The number of arches isn't set by how far apart the two atoms are. You can test your reading with pairs 1–2 and 2–3. In panel (a), measure between the open circles: both in-plane separations have legs of about 0.2 and 0.5 cell edges. The drawing hides the heights, but in each pair the second atom sits a quarter of a cell above the first, so the distances are equal. Now find those two pairs in the legend of panel (b): they lie on different curves.

What counts is the cell in which each atom's image lands. The figure describes a model crystal with four equivalent atoms, whose Bloch states are carried from $\mathbf k$ to $S\mathbf k$ by a fourfold screw. Let $\mathbf L_a$ be the lattice vector from the home cell to the cell holding the image of atom $a$. When the state's projection on atom $a$ is carried to the home-cell atom equivalent to that image, Bloch's theorem gives it a phase $e^{-iS\mathbf k\cdot\mathbf L_a}$. A matrix element between two atoms keeps only the phase difference. The legend names each pair by its starting atoms: "1–3" is the element carried from atoms 1 and 3 to atoms 2 and 4.

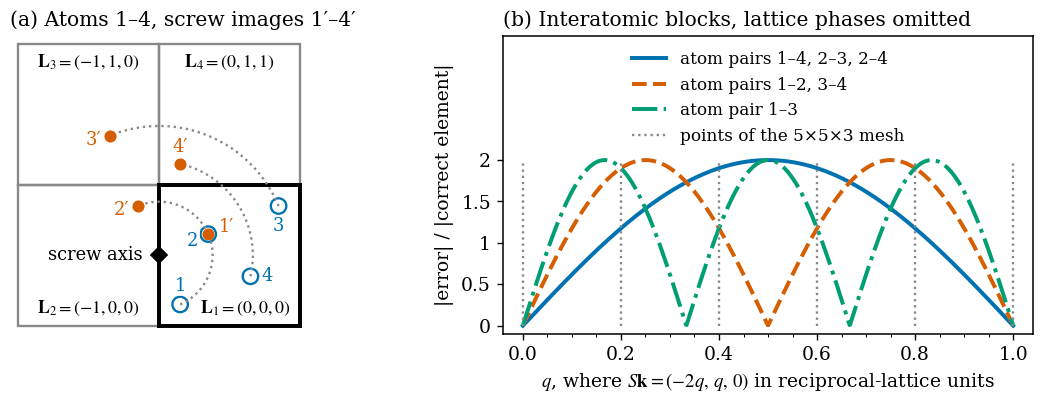

Along the line plotted, $S\mathbf k=(-2q,q,0)$, so each starting atom gets an integer

$$n_a=-2L_{a,x}+L_{a,y},$$

and its phase is $e^{-2\pi i n_a q}$. If you omit the phases, a nonzero element carried over from atoms $a$ and $b$ has the relative error

$$\left|1-e^{-2\pi i(n_a-n_b)q}\right|=2\left|\sin\big(\pi(n_a-n_b)q\big)\right|.$$

So **the number of arches between $q=0$ and $q=1$ is $|n_a-n_b|$**. For atoms 1 and 3, the labels in panel (a) give $n_1=0$ and $n_3=2+1=3$. Count the green arches to check, then work out $n_2$ and $n_4$ and you can rebuild the whole legend. At the top of any arch the omitted phase is $-1$: the element has the right size and the wrong sign.

The law also explains something on the dotted mesh lines. Follow the orange and green curves from one line to the next: they meet at every one. Mesh points have $q=j/5$ with $j$ an integer, so $3q$ and $-2q$ differ by the whole number $j$. The phases for differences 3 and 2 are then complex conjugates, with equal errors. From the error sizes on this mesh alone, you couldn't tell the two curves apart.

Now try a new direction with the same screw: $S\mathbf k=(q,q,0)$. The cells in panel (a) stay as they are, but the integers become $n_a=L_{a,x}+L_{a,y}$, which gives $0,-1,0,1$ for atoms 1 to 4. Pair 2–4 now has two arches, and pair 1–3 has none: its error is zero at every $q$. Image 3′ still lies outside the home cell, but $\mathbf L_3$ is now perpendicular to $S\mathbf k$, so that displacement adds no phase.